## Cut edge against a fin: one edge carries half the width error

An EUV-printed cut opening (layer 1) lies to the left of a spacer-defined silicon fin (layer 2) that must survive the cut. The $x$ axis points right, across the fin. The gap $g=x_2-x_1$ runs from the right edge of the opening, $x_1$, to the left edge of the fin, $x_2$.

Deviations from nominal have zero mean:

- $d$, the displacement of the fin centre relative to the cut centre, with standard deviation $s_{OV}$;
- $w_1,w_2$, the deviations of the full linewidths, with $s_{CD1},s_{CD2}$;
- $\ell_1,\ell_2$, the local displacements of the two edges along $+x$, with $s_{L1},s_{L2}$.

All five are mutually uncorrelated. In this model the spacer thickness is nominal, mandrel edge placement enters $d$, and the fin width varies through equal trimming of both sidewalls. Fin width errors therefore leave the fin centre fixed. The cut opening is likewise assumed to widen equally on both sides, so its width errors leave the cut centre fixed.

The model assumes these values:

| Quantity | Value (nm) |
|---|---|
| $s_{OV}$ | 1.0 |
| $s_{CD1}$ (cut) | 1.2 |
| $s_{CD2}$ (fin) | 0.5 |
| $s_{L1}$ (cut) | 0.9 |
| $s_{L2}$ (fin) | 0.4 |
| nominal gap $g_0$ | 5.0 |

The layout is accepted if $g_0\ge 3\sigma_g$, where $\sigma_g$ is the standard deviation of the gap.

### Wrong attempt

**This derivation is wrong.** A wider opening moves its right edge to the right, and a wider fin moves its left edge to the left. The attempt writes

$$\delta g = d-w_1-w_2+\ell_2-\ell_1 ,\qquad\text{(wrong)}$$

and obtains

$$\sigma_{\rm wrong}^2=s_{OV}^2+s_{CD1}^2+s_{CD2}^2+s_{L1}^2+s_{L2}^2 .\qquad\text{(wrong)}$$

This gives $\sigma_{\rm wrong}=$ 1.91 nm and $3\sigma_{\rm wrong}=$ 5.74 nm. The layout is rejected.

### Symptom

Let the cut width alone deviate. By the attempt's rule the right edge moves by $+w_1$ and, by mirror symmetry, the left edge by $-w_1$. The width then changes by

$$w_1-(-w_1)=2w_1 ,$$

with variance $4s_{CD1}^2$. By definition the width changes by $w_1$, with variance $s_{CD1}^2$. The rule contradicts its own input.

### Faulty line

The fault is the expression for $\delta g$: it assigns the full width deviation to a single edge. At a fixed centre, each edge takes half.

### Mended derivation

With centres $X_1,X_2$ and full widths $W_1,W_2$,

$$x_1=X_1+\tfrac12W_1+\ell_1,\qquad x_2=X_2-\tfrac12W_2+\ell_2 .$$

Subtracting the edges and then the nominal gap gives

$$\delta g=d-\tfrac12(w_1+w_2)+\ell_2-\ell_1 .$$

The cross terms in $\langle\delta g^2\rangle$ vanish because the deviations are uncorrelated. Each remaining term contributes its squared coefficient times its variance:

$$\boxed{\sigma_g^2=s_{OV}^2+\frac{s_{CD1}^2+s_{CD2}^2}{4}+s_{L1}^2+s_{L2}^2}$$

No Gaussian distribution is required.

### Size of the error

The slip adds the variance

$$\sigma_{\rm wrong}^2-\sigma_g^2=\tfrac34\left(s_{CD1}^2+s_{CD2}^2\right),$$

which is 1.27 nm² here. The correct standard deviation is $\sigma_g=$ 1.55 nm, so the attempt overstates it by 0.366 nm, or 23.7 %.

The correct requirement is $3\sigma_g=$ 4.64 nm, which is less than $g_0$. The model layout is accepted; the slip alone caused its rejection.

Assigning half of each width deviation to an edge, instead of all of it, lowers the required gap from $3\sigma_{\rm wrong}$ to $3\sigma_g$, both plotted against $s_{CD1}$ with $s_{OV}=$ 1.0 nm, $s_{CD2}=$ 0.5 nm, $s_{L1}=$ 0.9 nm and $s_{L2}=$ 0.4 nm held fixed. The wrong curve crosses $g_0=$ 5.0 nm already at $s_{CD1}=$ 0.747 nm, the correct one only at 1.73 nm. The model value of 1.2 nm lies between the two crossings, where the slip reverses the verdict.

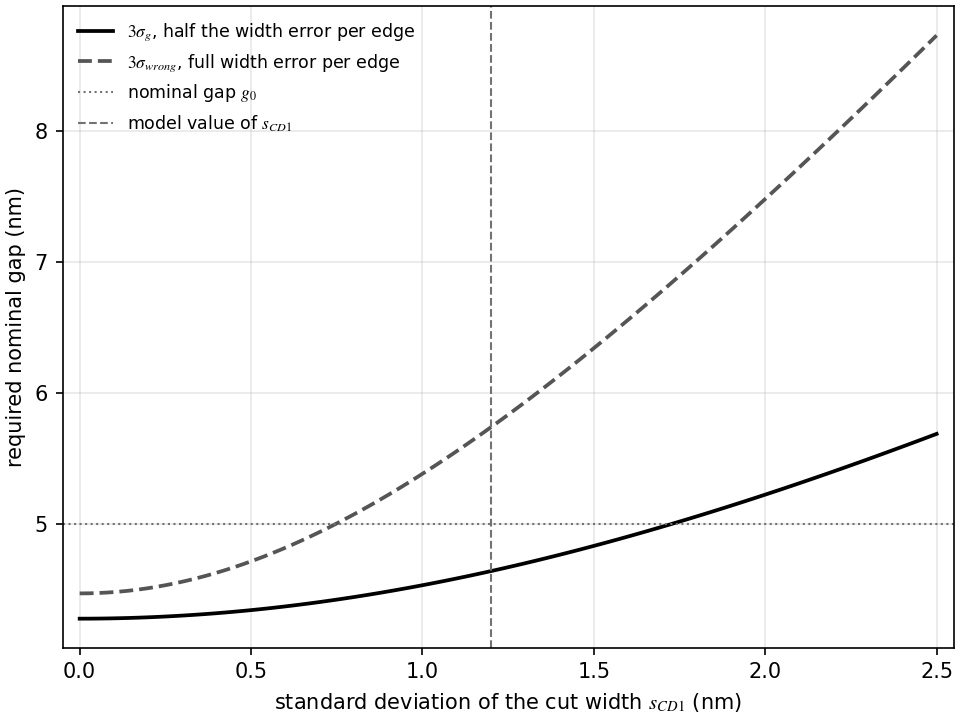

